# Thickness and surface step of a buried nitride layer in silicon

## The two lengths

Nitrogen is implanted into silicon, and an anneal gathers it into a buried layer of Si₃N₄. Two lengths are wanted: the layer thickness $t$ and the height $h$ of the implanted surface above the unimplanted surface beside it, counted positive upwards.

Premises:

- $\Phi$ is the number of nitrogen atoms implanted per area. All of them end in the compound (full yield).
- The compound has $m$ implanted atoms and $s$ host atoms per formula unit, and $N_c$ formula units per volume. For Si₃N₄, $m=4$ and $s=3$.
- Silicon outside the layer keeps its density of $N_h$ atoms per volume. There are no voids.
- No silicon is lost. The lateral size is fixed, so every volume change appears as height.

The model system has a dose of 10¹⁸ $\mathrm{cm^{-2}}$ and two assumed densities: $N_h=$ 5 × 10²² $\mathrm{cm^{-3}}$ and $N_c=$ 1.4 × 10²² $\mathrm{cm^{-3}}$. All numbers below are results of this model.

## What dimensions alone can say

**Predict:** how many independent dimensionless groups can be built from $\Phi, m, s, N_c, N_h$?

The balance never adds nitrogen atoms to silicon atoms, so nitrogen atoms (n), silicon atoms (S) and formula units (U) can be counted as separate dimensions beside length (L):

| Quantity | Dimension |
|---|---|
| $\Phi$ | n L⁻² |
| $m$ | n U⁻¹ |
| $N_c$ | U L⁻³ |
| $s$ | S U⁻¹ |
| $N_h$ | S L⁻³ |

Five quantities with four independent dimensions leave one group,

$$r=\frac{sN_c}{N_h}.$$

The combination $\Phi/(mN_c)$ is a length. Hence

$$h=\frac{\Phi}{mN_c}\,G(r).$$

Dimensions fix the proportionality to dose. The function $G$ needs the atom balance.

## The balance

Per area there are $\Phi/m$ formula units, and they fill the thickness $t$ at density $N_c$:

$$t=\frac{\Phi}{mN_c}.$$

**Predict:** is the surface step equal to $t$?

It is smaller, because the layer has taken in silicon that already occupied space. The layer holds $s\Phi/m$ silicon atoms per area. Before the reaction they filled the thickness

$$w=\frac{s\Phi}{mN_h}=rt.$$

The step is the new thickness minus the old one:

$$h=t-w=t\left(1-\frac{sN_c}{N_h}\right),\qquad G(r)=1-r.$$

A local view confirms this. A slice $dx$ of original silicon contains $N_h\,dx$ atoms per area. Once converted, it has the thickness $N_h\,dx/(sN_c)=dx/r$. Summing the gain $(1/r-1)\,dx$ over the consumed thickness $w$ gives $w(1/r-1)=t-w$.

For the model, $r=$ 0.840, and

- the layer thickness is $t=$ 179 nm,
- the consumed silicon thickness is $w=$ 150 nm,
- the surface step is $h=$ 28.6 nm.

## Small and large values of each parameter

The form $h=t-w$ makes the limits easy to read: $N_c$ enters $t$ alone, while $N_h$ and $s$ enter $w$ alone.

**Predict:** what remains of $h$ when the compound is very dense?

Then $t\to0$ and $h\to-w$: the surface sinks by the thickness of the consumed silicon. In the table each parameter varies with the others held fixed, and $s$ is treated as continuous.

| Parameter | Small value | Large value | Crossover $h=0$ |
|---|---|---|---|
| $N_c$ | $h\approx t$, correction $-w$ | $h\approx-w$, correction $+t$ | $N_c=N_h/s=$ 1.67 × 10²² $\mathrm{cm^{-3}}$ |
| $N_h$ | $h\approx-w$, correction $+t$ | $h\approx t$, correction $-w$ | $N_h=sN_c=$ 4.20 × 10²² $\mathrm{cm^{-3}}$ |
| $s$ | $h\approx t$, correction $-w$ | $h\approx-w$, correction $+t$ | $s=N_h/N_c=$ 3.57 |
| $m$ | $h\propto1/m$ | $h\propto1/m$ | none |
| $\Phi$ | $h\propto\Phi$ | $h\propto\Phi$ | none |

Relative to the leading term, the correction is $-r$ on the side $r\ll1$ and $-1/r$ on the side $r\gg1$. The three crossovers are the same condition, $r=1$.

The surface step $h$ is plotted against the compound density $N_c$, together with its two leading terms, for $\Phi=$ 10¹⁸ $\mathrm{cm^{-2}}$, $N_h=$ 5 × 10²² $\mathrm{cm^{-3}}$, $m=4$ and $s=3$. The full result lies below $t$ by the constant thickness $w=$ 150 nm. It passes through zero at $r=1$ and levels off towards $-w$ at high density.

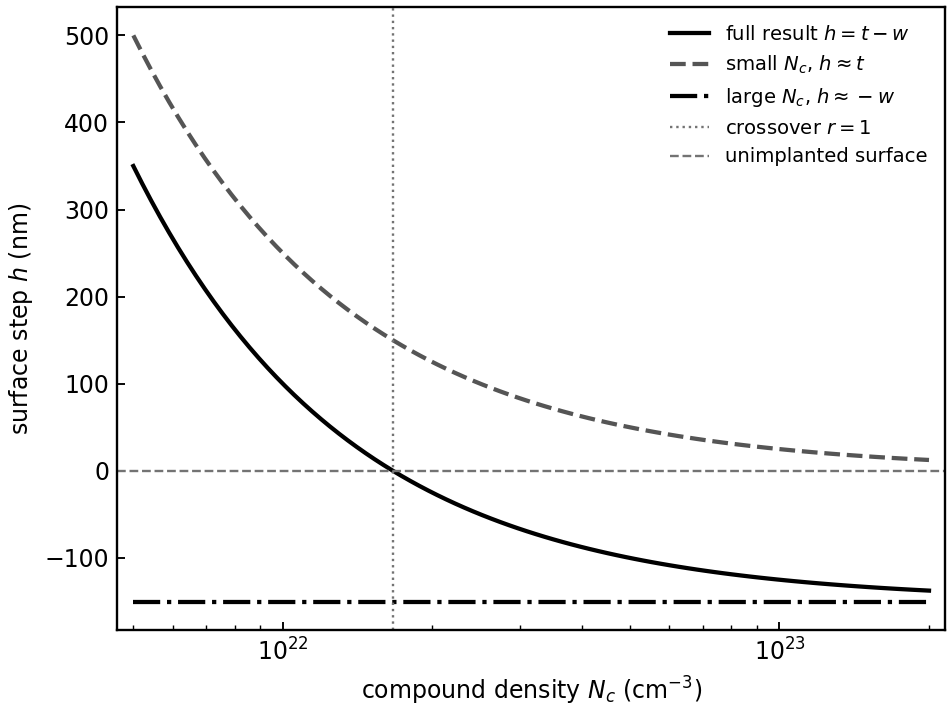

### Close to the crossover

Put $\delta=1-r$. Since $t=w/r$,

$$h=w\left(\frac1{1-\delta}-1\right)=w\left(\delta+\delta^2+\dots\right),\qquad|\delta|<1.$$

In the model $\delta=$ 0.160. The first term gives 24 nm, two terms give 27.8 nm, and the full expression gives 28.6 nm.

**Predict:** if $N_c$ is raised by one percent, does $h$ fall by one percent?

Differentiate $h=\Phi/(mN_c)-s\Phi/(mN_h)$ at fixed $\Phi$, $m$, $s$ and $N_h$:

$$\frac{N_c}{h}\frac{\partial h}{\partial N_c}=-\frac{1}{1-r}.$$

The thickness has the corresponding exponent $-1$. The step is more sensitive by the factor $1/(1-r)=$ 6.25, because it is a difference of two nearby lengths. For a finite relative change $\epsilon$ of $N_c$,

$$\frac{h(\epsilon)}{h(0)}=1-\frac{\epsilon}{(1+\epsilon)(1-r)}.$$

A nitride denser by 5 percent gives a step of 20.1 nm. The linear estimate gives 19.6 nm.

## Lost silicon and lost nitrogen

Now relax two premises. Let $Y$ silicon atoms be sputtered per implanted nitrogen atom, averaged over the dose. Let a fraction $\eta$ of the nitrogen enter the compound, while the rest escapes and leaves no volume behind. The layer thickness becomes $\eta t$, and the step becomes

$$h=\eta(t-w)-\frac{Y\Phi}{N_h}.$$

**Predict:** can a larger dose turn a sinking surface into a rising one?

It cannot at fixed $Y$ and $\eta$, since every term is proportional to $\Phi$. For $r<1$ the expression can be written as

$$h=(t-w)\left(\eta-\frac{Y}{Y_c}\right),\qquad Y_c=\frac{1}{m}\left(\frac{N_h}{N_c}-s\right).$$

This gives the regimes of both new parameters:

- For $Y\ll\eta Y_c$ the compound sets the step, $h\approx\eta(t-w)$, with relative correction $-Y/(\eta Y_c)$.
- For $Y\gg\eta Y_c$ sputtering sets it, $h\approx-Y\Phi/N_h$, with relative correction $-\eta Y_c/Y$.
- The crossover is $\eta=Y/Y_c$.

In the model $Y_c=$ 0.143. With an assumed sputter yield $Y=$ 0.05 and $\eta=1$, the step is 18.6 nm. With an assumed bound fraction $\eta=$ 0.9 as well, it is 15.7 nm, and the layer is 161 nm thick. At this $Y$ the surface would sink for $\eta$ below 0.350.

Sputtering also gives $m$ a crossover. The compound term falls as $1/m$, while the sputter term does not contain $m$. With $\eta=1$ they cancel at

$$m=\frac{1}{Y}\left(\frac{N_h}{N_c}-s\right),$$

which is 11.4 in the model, with $m$ treated as continuous.

## Where the dose meets a length scale

Return to $Y=0$ and $\eta=1$. A crossover in dose needs another length. The implant profile supplies two: its straggle $\sigma$ and its peak depth $R_p$.

Measure depth $x$ in the original silicon, so that each slice carries its own silicon atoms as the solid swells. Assume that the nitrogen implanted per unit $x$ is Gaussian:

$$n(x)=\frac{\Phi}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(x-R_p)^2}{2\sigma^2}\right].$$

The assumed values are $\sigma=$ 80 nm and $R_p=$ 400 nm. The Gaussian is normalised over all $x$; its fraction beyond the surface, 2.87 × 10⁻⁷, is left out.

### Reaching the compound ratio

**Predict:** at which dose does the peak first contain nitrogen and silicon in the ratio $m:s$?

Setting $n(R_p)/N_h=m/s$ gives

$$\Phi_c=\sqrt{2\pi}\,\sigma\,\frac{mN_h}{s}.$$

In the model $\Phi_c=$ 1.34 × 10¹⁸ $\mathrm{cm^{-2}}$. With $q=\Phi/\Phi_c$, the implant here has $q=$ 0.748. Every slice is therefore short of nitrogen before the anneal, and the full-yield layer requires nitrogen to move inward.

For $q>1$, the slices with at least the compound ratio span the width

$$w_0=2\sigma\sqrt{2\ln q}.$$

Just above threshold, $q=1+\epsilon$ gives

$$w_0=2\sigma\sqrt{2\epsilon}\left(1-\frac{\epsilon}{4}+\dots\right).$$

The silicon thickness in the final layer is $w=\sqrt{2\pi}\,\sigma q$, so

$$\frac{w_0}{w}=\frac{2}{\sqrt\pi}\frac{\sqrt{\ln q}}{q}.$$

**Predict:** does this ratio approach 1 at high dose?

It tends to zero, because $w$ grows linearly while $w_0$ grows as $\sqrt{\ln q}$. Setting the derivative to zero gives $\ln q=1/2$, where the ratio has its maximum $\sqrt{2/(\pi\mathrm e)}=$ 0.484. Thus less than half of the silicon in the final layer has enough nitrogen before redistribution, whatever the dose.

### Staying buried

Let the final layer be centred at $R_p$ in the original-silicon coordinate. The silicon left above it has the thickness

$$d=R_p-\frac w2=R_p-\frac{s\Phi}{2mN_h}.$$

At small dose $d\approx R_p$, and the second term is the correction. The layer reaches the surface when $d=0$:

$$\Phi_s=\frac{2mN_hR_p}{s},\qquad\frac{\Phi_s}{\Phi_c}=\sqrt{\frac2\pi}\,\frac{R_p}{\sigma}.$$

Near this upper limit, $d=R_p(1-\Phi/\Phi_s)$ vanishes linearly. The model gives $\Phi_s=$ 5.33 × 10¹⁸ $\mathrm{cm^{-2}}$. At the dose used here, 325 nm of silicon remains above the nitride.

## Use the scaling yourself

A layer of 100 nm is wanted in the same model, with full yield and no sputtering. **Predict** the dose and the step before reading on.

The dose is $\Phi=mN_ct=$ 5.60 × 10¹⁷ $\mathrm{cm^{-2}}$. The ratio $h/t=1-r$ does not depend on dose, so the step is 16 nm.